\section*{How thick must an alkali overlayer on aluminium be to trap a multipole plasmon?}

\subsection*{Question}

I treat an aluminium wiring film with an alkali overlayer as two steps of electron density. The substrate fills $z<0$, the overlayer fills $0<z<a$, and $z>a$ is vacuum. The film is thick enough to be taken as a half-space. My data are those of a model system:

\begin{itemize}
\item substrate plasma energy $\hbar\omega_p=15$ eV (assumed);
\item overlayer plasma energy $\hbar\omega_1=6$ eV (assumed);
\item overlayer thickness $a=0.4$ nm (assumed);
\item constants $\hbar^2/m=0.07620$ eV\,nm$^2$ and $e^2/\varepsilon_0=18.10$ eV\,nm, with $m$ the free-electron mass.
\end{itemize}

The electrons form a lossless charged fluid. In region $j$ (either $1$ or $p$) its density is $n_j$ and its pressure coefficient is $\beta_j^2=\tfrac35 v_j^2$, where $v_j$ is the Fermi velocity of a free-electron gas of density $n_j$. The ions are a fixed background without polarisability. The wavevector along the surface is $q=0$, and retardation is left out.

\begin{enumerate}
\item Above which thickness does the overlayer trap a plasmon between $\omega_1$ and $\omega_p$?
\item How many trapped modes does my overlayer have, and at which energies?
\item Why do these modes carry no net charge, and how do they enter the surface response function $d_\perp(\omega)$?
\end{enumerate}

\subsection*{Answer}

\textbf{Field equation.} All fields point along $z$, depend on $z$ alone and vary as $e^{-i\omega t}$. The electron charge is $-e$, the electron displacement is $s$, and the density change is $n'$. A compressed fluid gives each electron the extra potential energy $m\beta_j^2n'/n_j$, so within each region
\begin{equation}
-m\omega^2 s=-eE-\frac{m\beta_j^2}{n_j}\frac{dn'}{dz}.
\end{equation}
The polarisation is $P=-en_js$, and Gauss's law reads $\varepsilon_0\,dE/dz=-en'$. Without external charge in the sample, $D=\varepsilon_0E+P$ is the same at every $z$. Write $F=D/\varepsilon_0$ for the external drive and
\begin{equation}
f=E-F=-P/\varepsilon_0 .
\end{equation}
Multiplying the equation of motion by $-en_j/(m\varepsilon_0)$ and using $\omega_j^2=n_je^2/(m\varepsilon_0)$ gives
\begin{equation}
\beta_j^2\frac{d^2f}{dz^2}+(\omega^2-\omega_j^2)f=\omega_j^2F .
\label{field}
\end{equation}

Three conditions join the regions:

\begin{itemize}
\item No electron crosses the outer edge, so $P=0$ there and $f(a)=0$.
\item The electron current is continuous at $z=0$, so $f$ is continuous.
\item The potential energy $m\beta_j^2n'/n_j$ is continuous at $z=0$, since a jump would be an infinite force. Because $n'\propto df/dz$ and $n_j\propto\omega_j^2$, the quantity $(\beta_j^2/\omega_j^2)\,df/dz$ is continuous.
\end{itemize}

\textbf{Trapped modes.} A free mode has $F=0$, hence $f=E$, and it decays into the substrate. Divide \eqref{field} by $\omega_j^2$, multiply by $f$ and integrate by parts over both regions:
\begin{equation}
\int_{-\infty}^{a}\left[\frac{\beta_j^2}{\omega_j^2}\left(\frac{df}{dz}\right)^2+\left(1-\frac{\omega^2}{\omega_j^2}\right)f^2\right]dz=0 .
\end{equation}
For $\omega\le\omega_1<\omega_p$ neither term is negative, so $f=0$ and there is no mode. For $\omega\ge\omega_p$ the substrate solutions are oscillating or linear. Decay then requires $f=0$ in the substrate, and the conditions at $z=0$ make $f$ vanish in the overlayer too. Trapped modes therefore lie between $\omega_1$ and $\omega_p$. There, up to a common factor,
\begin{equation}
f=\begin{cases}\sin k(a-z), & 0<z<a,\\ \sin(ka)\,e^{\kappa z}, & z<0,\end{cases}
\qquad
k=\frac{\sqrt{\omega^2-\omega_1^2}}{\beta_1},\quad
\kappa=\frac{\sqrt{\omega_p^2-\omega^2}}{\beta_p}.
\end{equation}
This form already satisfies $f(a)=0$ and the continuity of $f$. The remaining condition at $z=0$ becomes
\begin{equation}
k\cos ka+g\kappa\sin ka=0,\qquad
g=\frac{\beta_p^2\,\omega_1^2}{\beta_1^2\,\omega_p^2}.
\end{equation}
The left side equals $\sqrt{k^2+g^2\kappa^2}\,\sin(ka+\theta)$ with $\theta=\arctan[k/(g\kappa)]$, so the modes obey
\begin{equation}
ka+\arctan\frac{k}{g\kappa}=\nu\pi,\qquad \nu=1,2,\dots
\label{phase}
\end{equation}

\textbf{Threshold.} As $\omega$ rises from $\omega_1$ to $\omega_p$, $k$ grows and $\kappa$ falls. The left side of \eqref{phase} therefore rises steadily from $0$ towards $k_ma+\pi/2$, where $k_m=\sqrt{\omega_p^2-\omega_1^2}/\beta_1$. Mode $\nu$ exists once if $k_ma>(\nu-\tfrac12)\pi$, and otherwise not at all. The first one requires
\begin{equation}
a>a_c=\frac{\pi\beta_1}{2\sqrt{\omega_p^2-\omega_1^2}} .
\end{equation}
At threshold the mode sits at $\omega_p$, where $\kappa=0$. The field then has zero slope at $z=0$, and a quarter wavelength fits into the overlayer. The factor $g$ has dropped out, so the threshold contains the pressure coefficient of the overlayer but not that of the substrate.

\textbf{Numbers for parts 1 and 2.} The densities follow from the plasma energies:
\begin{equation}
n_j=\frac{(\hbar\omega_j)^2}{(\hbar^2/m)(e^2/\varepsilon_0)},\qquad
n_1=26.1\ \text{nm}^{-3},\quad
n_p=163\ \text{nm}^{-3}.
\end{equation}
With $v_j=(\hbar/m)(3\pi^2n_j)^{1/3}$,
\begin{equation}
\hbar\beta_j=\sqrt{\tfrac35}\,\frac{\hbar^2}{m}(3\pi^2n_j)^{1/3},\qquad
\hbar\beta_1=0.542\ \text{eV\,nm},\quad
\hbar\beta_p=0.998\ \text{eV\,nm}.
\end{equation}
Since $\beta_j^2\propto n_j^{2/3}\propto\omega_j^{4/3}$, the matching factor is $g=(\omega_1/\omega_p)^{2/3}=0.543$. The threshold is
\begin{equation}
a_c=\frac{\pi\,(0.542\ \text{eV\,nm})}{2\sqrt{(15\ \text{eV})^2-(6\ \text{eV})^2}}
=0.0619\ \text{nm}.
\end{equation}
Your overlayer is thicker than this. It has $k_m=25.4$ nm$^{-1}$ and $k_ma=10.2$, which lies between $\tfrac52\pi$ and $\tfrac72\pi$. It therefore traps three modes.

Mode energy $\hbar\omega$ runs along the horizontal axis, and each curve gives the thickness $a$ at which mode $\nu$ has that energy, with $\hbar\omega_1=6$ eV and $\hbar\omega_p=15$ eV held fixed. The line at $a=0.4$ nm crosses each of the three curves once, at the energies of the trapped modes. The curve for $\nu=1$ comes down to $a_c$ at $\hbar\omega_p$, so a thinner overlayer traps no mode.

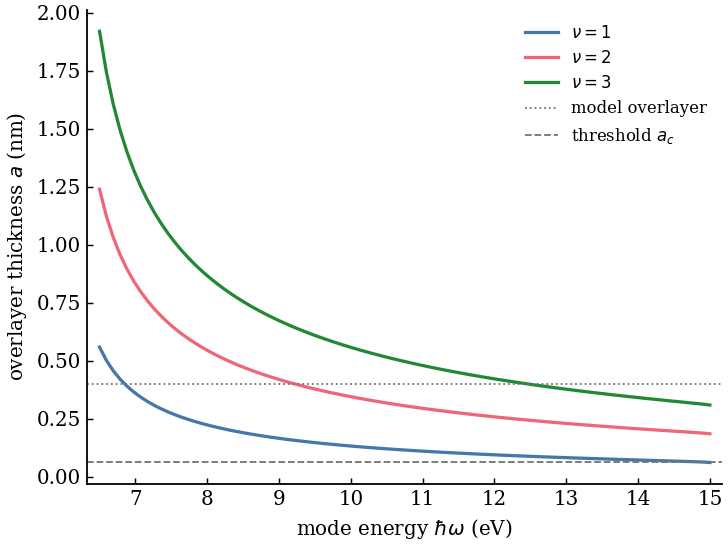

Their energies are the roots of \eqref{phase}. For $\nu=1$ the root is $\hbar\omega=6.851$ eV, which can be checked by inserting it:
\begin{equation}
k=\frac{\sqrt{(\hbar\omega)^2-(\hbar\omega_1)^2}}{\hbar\beta_1}=6.11\ \text{nm}^{-1},\qquad
\kappa=\frac{\sqrt{(\hbar\omega_p)^2-(\hbar\omega)^2}}{\hbar\beta_p}=13.4\ \text{nm}^{-1}.
\end{equation}
These give $ka=2.442$ and $\theta=0.6993$, with the sum $3.142$, which is $\pi$ to the digits shown. The other two roots are in the table below.

\textbf{Net charge.} Gauss's law turns the charge per area into a difference of end values:
\begin{equation}
-e\int_{-\infty}^{a}n'\,dz=\varepsilon_0\,[E(a)-E(-\infty)] .
\end{equation}
In a free mode both end values are zero, so the net charge vanishes. The first moment of the charge need not vanish. Integration by parts gives
\begin{equation}
-e\int_{-\infty}^{a}z\,n'\,dz=-\varepsilon_0I_\nu,\qquad
I_\nu=\int_{-\infty}^{a}f_\nu\,dz=\frac{1-\cos ka}{k}+\frac{\sin ka}{\kappa},
\end{equation}
where $f_\nu$ is the mode function above. For $\nu=1$, \eqref{phase} puts $ka$ between $\pi/2$ and $\pi$. Both terms of $I_1$ are then positive, and the first mode carries a dipole normal to the surface.

\textbf{Pole of $d_\perp$.} The response function is the centroid of the charge induced by a uniform drive $F$, measured here from $z=0$:
\begin{equation}
d_\perp(\omega)=\frac{\int z\,n'\,dz}{\int n'\,dz}
=\frac{\int z\,(dE/dz)\,dz}{E(a)-E(-\infty)} .
\end{equation}
The condition at the edge gives $E(a)=F$. Deep in the substrate the field is uniform, and \eqref{field} gives $E(-\infty)=F\omega^2/(\omega^2-\omega_p^2)$. The denominator is thus $F\omega_p^2/(\omega_p^2-\omega^2)$, which stays finite at the trapped modes.

For the numerator, divide \eqref{field} by $\omega_j^2$, once for the driven $f$ and once for the free mode $f_\nu$. Multiply the first by $f_\nu$ and the second by $f$, subtract, and integrate. The boundary terms cancel by the joining conditions, which leaves
\begin{equation}
(\omega^2-\omega_\nu^2)\int_{-\infty}^{a}\frac{f\,f_\nu}{\omega_j^2}\,dz=F\,I_\nu .
\label{overlap}
\end{equation}
If $I_\nu\neq0$, the driven $f$ must diverge as $\omega\to\omega_\nu$. Its amplitudes follow from linear matching conditions whose determinant is proportional to $\sin(ka+\theta)$. That determinant has a simple zero at $\omega_\nu$, because $ka+\theta$ rises with nonzero slope. The divergent part of $f$ satisfies the free equation and is therefore a multiple of $f_\nu$. Equation \eqref{overlap} fixes the multiple:
\begin{equation}
f\simeq\frac{F\,I_\nu}{J_\nu(\omega^2-\omega_\nu^2)}\,f_\nu,
\end{equation}
\begin{equation}
J_\nu=\int_{-\infty}^{a}\frac{f_\nu^2}{\omega_j^2}\,dz
=\frac{1}{\omega_1^2}\left(\frac a2-\frac{\sin 2ka}{4k}\right)+\frac{\sin^2ka}{2\kappa\,\omega_p^2}.
\end{equation}
Since $\int z\,(df_\nu/dz)\,dz=-I_\nu$ and $\omega^2-\omega_\nu^2\simeq2\omega_\nu(\omega-\omega_\nu)$ near the mode,
\begin{equation}
d_\perp\simeq-\frac{L_\nu}{\hbar\omega-\hbar\omega_\nu},\qquad
L_\nu=\frac{\hbar\,(\omega_p^2-\omega_\nu^2)}{2\,\omega_\nu\,\omega_p^2}\,\frac{I_\nu^2}{J_\nu}.
\end{equation}
Each trapped mode with a dipole is thus a simple pole of $d_\perp$. The strength $L_\nu$ is positive, so the pole term is positive just below $\omega_\nu$ and negative just above it.

\textbf{Results for the model overlayer.}

\begin{center}
\begin{tabular}{ccccc}
$\nu$ & $\hbar\omega_\nu$ (eV) & $ka$ & $I_\nu$ (nm) & $L_\nu$ (eV\,nm)\\
\hline
1 & 6.85 & 2.44 & 0.337 & 0.974\\
2 & 9.22 & 5.17 & −0.0327 & 0.00586\\
3 & 12.5 & 8.07 & 0.177 & 0.0652
\end{tabular}
\end{center}

None of the three dipole integrals vanishes, so all three modes are poles of $d_\perp$. The first has the largest strength and the second the smallest. In the second mode $I_\nu$ is negative: its substrate part outweighs the overlayer part, which has the opposite sign.

In short:

\begin{enumerate}
\item The overlayer must be thicker than $a_c=0.0619$ nm.
\item At $a=0.4$ nm it traps three modes, at 6.85, 9.22 and 12.5 eV.
\item Their net charge is zero because the field vanishes at both ends, and their dipoles make them poles of $d_\perp(\omega)$.
\end{enumerate}

These values belong to the lossless two-step model at $q=0$ with the assumed plasma energies and thickness.